Coates inversion in a two-bin decay measurement

A pulsed laser excites a GaAs wafer, and a gated single-photon avalanche diode (SPAD) times the photoluminescence. Each of N cycles has two consecutive time bins of width Δ, the first starting at the pulse. The SPAD is live at the start of every cycle, records the first detection and then stays blind until the next cycle. Let λ₁ and λ₂ be the mean numbers of detections per cycle that a SPAD without blind time would register in the bins. These numbers are independent Poisson variables with the same means in every cycle.

First-photon probabilities

A bin of mean λ is empty with probability e^(−λ). A record in bin 2 also requires bin 1 to be empty. The probabilities of a record in bin 1, a record in bin 2 and no record are therefore

p₁ = 1 − e^(−λ₁),
p₂ = e^(−λ₁) (1 − e^(−λ₂)),
p₀ = e^(−λ₁−λ₂).

Maximum likelihood

Let h₁ and h₂ be the recorded counts, with h₁ > 0, h₂ > 0 and h₁ + h₂ < N. Up to a constant, the log-likelihood is h₁ ln p₁ + h₂ ln p₂ + (N − h₁ − h₂) ln p₀, or

ln L = [h₁ ln(1 − e^(−λ₁)) − (N − h₁) λ₁] + [h₂ ln(1 − e^(−λ₂)) − (N − h₁ − h₂) λ₂].

Each bracket contains one unknown. Setting the two derivatives to zero gives

h₁/(e^(λ₁) − 1) = N − h₁,
h₂/(e^(λ₂) − 1) = N − h₁ − h₂.

Both left-hand sides fall strictly from infinity to zero as λ grows from zero, so each equation has one root, and it is the global maximum:

λ̂₁ = −ln(1 − h₁/N),
λ̂₂ = −ln(1 − h₂/(N − h₁)).

The second denominator counts the cycles in which the SPAD is still live when bin 2 opens.

Numbers

Take illustrative readings N = 1000000, h₁ = 300000, h₂ = 140000 and Δ = 1 ns. Then λ̂₁ = 0.357 and λ̂₂ = 0.223, whereas h₂/N = 0.140.

Model the detection rate without blind time as A e^(−t/τ), with no background. Integration over the bins gives λ₁/λ₂ = e^(Δ/τ), hence

τ̂ = Δ/ln(λ̂₁/λ̂₂) = 2.13 ns.

The uncorrected ratio h₁/h₂ would give 1.31 ns. The sign of this error follows from the model. The estimates reproduce the recorded fractions, so

h₁/h₂ = (e^(λ̂₁) − 1)/(1 − e^(−λ̂₂)) > λ̂₁/λ̂₂,

because e^x − 1 > x and 1 − e^(−x) < x for x > 0. Whenever λ̂₁ > λ̂₂, pile-up thus shortens the uncorrected lifetime.

λ₁ is varied in the plot at fixed Δ = 1 ns and τ = 2.13 ns, and the curve shows the uncorrected lifetime Δ/ln(p₁/p₂) that the expected counts would give. It approaches τ at small λ₁ and falls steadily as λ₁ grows, reaching 1.31 ns at the λ̂₁ of the readings.

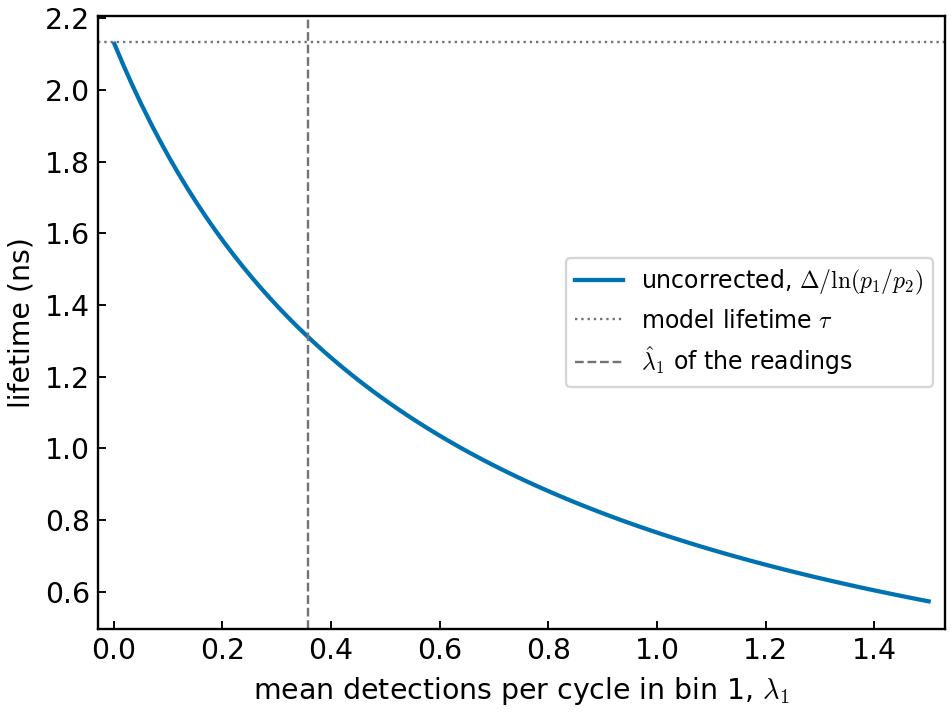

Comparison with the general statement

For m bins, let Rᵢ = N − Σ_(j<i) hⱼ be the number of cycles without a record before bin i. Of these, hᵢ give a record in bin i and contribute ln(1 − e^(−λᵢ)); the other Rᵢ − hᵢ find the bin empty and contribute −λᵢ. Hence

ln L = Σᵢ [hᵢ ln(1 − e^(−λᵢ)) − (Rᵢ − hᵢ) λᵢ] + constant,

and for 0 < hᵢ < Rᵢ the same maximisation gives the Coates inversion

λ̂ᵢ = −ln(1 − hᵢ/(N − Σ_(j<i) hⱼ)).

With m = 2, R₁ = N and R₂ = N − h₁, this is the solution found above. If hᵢ = 0 and Rᵢ > 0, the maximum lies at λ̂ᵢ = 0, as the formula states. If hᵢ = Rᵢ > 0, the likelihood rises with λᵢ without reaching a maximum, and no finite estimate exists. If Rᵢ = 0, the likelihood does not depend on λᵢ, and the data leave it undetermined.